Temperature ceiling for hydrogen passivation of carbon dangling bonds

One bond with two states

Consider a single carbon dangling bond at the interface between silicon carbide and its thermal oxide, held at absolute temperature T in forming gas. The model gives the bond two states: unpassivated, with its orbital free, and passivated, with a hydrogen atom bound to it. It rests on four premises.

First, an unpassivated bond reacts with a hydrogen molecule, keeps one atom and releases the other. The probability of this event per unit time is

w_f = A_f H exp(−E_f/kT),   (1)

where H is the concentration of molecular hydrogen at the interface, k is Boltzmann's constant, E_f is the passivation barrier, and A_f has the dimension of volume per time.

Second, a passivated bond loses its hydrogen atom by thermal dissociation, with probability per unit time

w_d = A_d exp(−E_d/kT),   (2)

where E_d is the dissociation barrier and A_d is a frequency.

Third, released atoms leave the interface without reacting again, and neither probability depends on the earlier history of the bond. The gas holds H at a fixed positive value, independent of time, of temperature and of the state of the bond.

Fourth, A_f, A_d, E_f and E_d are positive constants, independent of temperature, and the difference ΔE = E_d − E_f is positive.

A round trip from the unpassivated state to the passivated state and back consumes one molecule and releases two atoms. The steady state of the model is therefore sustained by the gas supply, and ΔE is the difference between the barriers of two distinct reactions. The target of the anneal is to bring the probability of the unpassivated state below a chosen value r, with 0 < r < 1.

Solution in closed form

Let x be the probability that the bond is unpassivated and y = 1 − x the probability that it is passivated. Each state gains what the other loses:

dx/dt = −w_f x + w_d y,
dy/dt = w_f x − w_d y.   (3)

The column vector (x, y) thus evolves under a 2 × 2 rate matrix M with first row (−w_f, w_d) and second row (w_f, −w_d). Its determinant is zero and its trace is −Γ, where

Γ = w_f + w_d.

The eigenvalues are accordingly 0 and −Γ. Direct multiplication gives M² = −ΓM, so at constant temperature the exponential series sums to

exp(Mt) = I + M[1 − exp(−Γt)]/Γ,

with I the unit matrix. Applied to a bond with x = x₀ at t = 0, this gives

x(t) = x_s + (x₀ − x_s) exp(−Γt),   x_s = w_d/(w_f + w_d).   (4)

From any initial condition the probability moves monotonically toward the steady value x_s, with relaxation time 1/Γ. The sum of the rates sets the speed of the approach, and their ratio sets its end point.

Define the dimensionless constant B = A_d/(A_f H). By (1), (2) and (4), the steady odds of finding the bond unpassivated are

x_s/(1 − x_s) = w_d/w_f = B exp(−ΔE/kT),   (5)

and solving for x_s gives

x_s = 1/[1 + B⁻¹ exp(ΔE/kT)].   (6)

Differentiation of (6) yields

dx_s/dT = x_s(1 − x_s) ΔE/(kT²).   (7)

This derivative is positive because ΔE > 0. Heating speeds up both reactions, but it multiplies the rate with the higher barrier, dissociation, by the larger factor. The steady probability rises from 0 as T → 0 toward the limit

x_∞ = B/(1 + B)

as T → ∞, and stays below that limit at every finite temperature.

The ceiling

The function x/(1 − x) increases strictly between 0 and 1, so x_s < r is equivalent to x_s/(1 − x_s) < r/(1 − r). Inserting (5), rearranging the positive factors and taking the logarithm gives the equivalent condition

L < ΔE/kT,   L = ln[B(1 − r)/r].   (8)

The right side of this inequality is positive, and the sign of L separates two cases.

If L ≤ 0, which is the same as r ≥ x_∞, condition (8) holds at every temperature. The target is then so loose that the steady state meets it however hot the anneal is.

If L > 0, which is the same as r < x_∞, the inequality may be multiplied by T/L without changing its direction. Then x_s < r if and only if

T < T_c = ΔE/(kL) = (E_d − E_f)/{k ln[A_d(1 − r)/(A_f H r)]}.   (9)

The temperature T_c is the ceiling, and at T = T_c the steady probability equals r.

The four kinetic constants enter (9) through E_d − E_f and A_d/A_f. Raising both barriers by the same energy, or multiplying both prefactors by the same number, therefore changes the relaxation time and leaves the ceiling where it was. The dependence on hydrogen follows from writing 1/T_c = kL/ΔE. For two concentrations H and H′ that both give a positive logarithm,

1/T_c(H′) − 1/T_c(H) = −(k/ΔE) ln(H′/H).   (10)

More hydrogen raises the ceiling, and equal factors in concentration produce equal steps in 1/T_c. Since H and r occur in the combination Hr/(1 − r), a reduction of the target odds by some factor is compensated by an increase of H by the same factor.

Numbers for a forming-gas anneal

Take a forming gas with a hydrogen mole fraction φ of 5 percent and a target r = 0.01. Assume Henry's law with a temperature-independent constant, H = φH₁, where H₁ is the interface concentration under pure hydrogen at the same total pressure. The assumed parameters of the model are

H₁ = 1.0 × 10¹⁸ cm⁻³,
A_f = 1.0 × 10⁻⁷ cm³/s,   E_f = 2.0 eV,
A_d = 1.0 × 10¹³ s⁻¹,   E_d = 3.2 eV.

All numerical results below belong to the model with these parameters.

The concentration is H = 5.0 × 10¹⁶ cm⁻³, so that A_f H = 5.0 × 10⁹ s⁻¹ and B = 2000. The high-temperature limit x_∞ = 0.9995 exceeds the target, and the logarithm is positive, L = 12.20. With ΔE = 1.2 eV, equation (9) gives

T_c = 1142 K.

At this temperature w_f = 7.43 s⁻¹ and w_d = 0.0751 s⁻¹, in the ratio (1 − r)/r required by (5). Tightening the target to r = 0.001 lowers the ceiling to 960 K. Keeping the original target and replacing the forming gas by pure hydrogen raises it to 1514 K, in accordance with (10).

The table lists the steady probability (6), the relaxation time, and the probability (4) at the end of a hold of duration t_a = 1800 s that starts from an unpassivated bond, x₀ = 1.

T (K)   |   x_s   |   1/Γ (s)   |   x(t_a)
800   |   5.51 × 10⁻⁵   |   795   |   0.104
900   |   3.81 × 10⁻⁴   |   31.6   |   3.81 × 10⁻⁴
1000   |   0.00179   |   2.40   |   0.00179
1100   |   0.00631   |   0.289   |   0.00631
1200   |   0.0179   |   0.0493   |   0.0179

The steady value crosses r between the last two rows, which lie on either side of T_c. The three middle rows meet the target at the end of the hold. The first and last rows miss it for different reasons: in the first the steady value is below r but the hold is too short, whereas in the last the steady value itself is above r.

Anneals of finite duration

If r lies strictly between x₀ and x_s, equation (4) reaches r at the time

t_r = (1/Γ) ln[(x₀ − x_s)/(r − x_s)].   (11)

For x₀ = 1 this requires T < T_c, and t_r diverges as T approaches T_c from below, since r − x_s tends to zero while Γ stays finite. At 1000 K the model gives t_r = 11.5 s. Above the ceiling the same formula describes the loss of passivation: a bond that starts passivated, x₀ = 0, and is held at 1200 K in the same gas reaches x = r after 0.0402 s.

The ceiling also constrains anneals in which the temperature varies. With the rates taken at the instantaneous temperature, equation (3) can be written

d(x − r)/dt + Γ(x − r) = Γ(x_s − r).

As long as T ≥ T_c the right side is non-negative, so the product (x − r) exp(∫Γ dt), with the integral taken from the start of the anneal, cannot decrease. A bond that starts with x₀ ≥ r therefore keeps x ≥ r. Any schedule that brings it below r must spend some time below T_c.

A finite hold imposes a lower bound on the temperature as well. The term w_d y in (3) is non-negative, so dx/dt ≥ −w_f x, and a hold at constant temperature from x₀ = 1 ends with x(t_a) ≥ exp(−w_f t_a). Meeting the target thus requires w_f t_a > ln(1/r). Provided A_f H t_a > ln(1/r), this condition reads

T > T_low = E_f/{k ln[A_f H t_a/ln(1/r)]};   (12)

otherwise no temperature satisfies it. For the hold in the table, T_low = 820 K. A numerical solution of x(t_a) = r from the full expression (4) gives a crossing 0.050 K above this bound.

Conditions (9) and (12) are both necessary, so a successful hold lies in the interval T_low < T < T_c. The interval is non-empty when w_f t_a > ln(1/r) holds at T_c. Since kT_c = ΔE/L, the passivation rate there is A_f H exp(−LE_f/ΔE), and the requirement becomes

t_a > [ln(1/r)/(A_f H)] exp(LE_f/ΔE).   (13)

The right side is 0.62 s for the assumed parameters. No shorter hold at constant temperature takes an unpassivated bond to the target, whatever temperature is chosen.

Conditions (9) and (12) bound a successful hold from both sides, as the plot of x_s and x(t_a) against temperature shows for t_a = 1800 s, x₀ = 1 and a hydrogen mole fraction of 5 percent. At low temperature the hold is too short for the bond to relax, and x(t_a) falls through the target r = 0.01 only just above T_low = 820 K. It then joins the steady curve, rises with it, and crosses the target again at T_c = 1142 K.

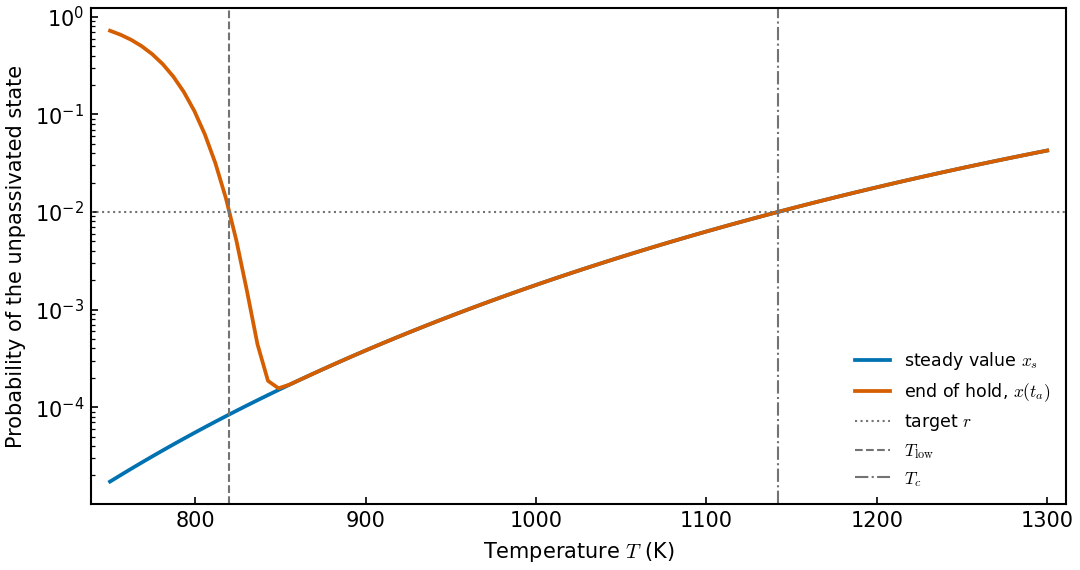

Comparison with the general statement

The general statement concerns a population of bonds that are passivated at the rate (1) and dissociate at the rate (2), with E_d > E_f and fixed H. It says that the steady unpassivated fraction is below r only if T is below the right side of (9), when the logarithm is positive. To connect it with the single bond, take N independent bonds with identical rates, and let P_n be the probability that n of them are unpassivated.

The number n falls by one at the rate n w_f and rises by one at the rate (N − n)w_d. No probability flows out through the ends of the chain n = 0, …, N, so in the steady state the net flow between each pair of neighbours vanishes:

(n + 1) w_f P_(n+1) = (N − n) w_d P_n.

Iterating from n = 0 and normalising gives the binomial distribution

P_n = {N!/[n!(N − n)!]} x_sⁿ (1 − x_s)^(N−n).   (14)

The fraction n/N has mean x_s and variance x_s(1 − x_s)/N. Its mean is the single-bond probability for every N, so the two-state model reproduces the general ceiling without any change. It also supplies the converse, that T < T_c is sufficient for the steady mean to be below r, and it shows that no ceiling exists when the logarithm is zero or negative.

The size of the population enters through the fluctuations. By Chebyshev's inequality, the probability that n/N differs from x_s by at least |r − x_s| is at most x_s(1 − x_s)/[N(r − x_s)²]. As N → ∞, the probability that the fraction itself is below r therefore tends to 1 for T < T_c and to 0 for T > T_c. For finite N, define a width δT as the standard deviation of n/N divided by the slope (7), both taken at T_c:

δT = T_c/{L √[N r(1 − r)]}.   (15)

A patch of N = 10000 bonds has δT = 9.4 K in the model.

The premise of identical rates can be tested with two bonds. Give them the same B but barrier differences ΔE − δ and ΔE + δ, with 0 < δ < ΔE, and let L be positive. Each steady probability has the form (6), so their mean x_m increases with T. At T = (ΔE − δ)/(kL) the first bond is at r and the second below it; at T = (ΔE + δ)/(kL) the second is at r and the first above it. The ceiling of the pair lies between these temperatures. With z = B exp(−ΔE/kT) and c = cosh(δ/kT), adding the two probabilities gives x_m = (zc + z²)/(1 + 2zc + z²). Subtracting x_s = z/(1 + z) leaves

x_m − x_s = z(1 − z)(c − 1)/[(1 + z)(1 + 2zc + z²)].   (16)

At T_c one has z = r/(1 − r), which is less than 1 for r < 1/2, and c > 1. For such a target x_m exceeds r at T_c, so the ceiling of the pair is lower than the one calculated from the mean barrier difference. An assumed δ = 0.2 eV gives a ceiling of 1009 K, found by solving x_m = r numerically, against 1142 K for identical bonds. For this pair and r < 1/2, the condition T < T_c evaluated with the mean ΔE remains necessary but is no longer sufficient.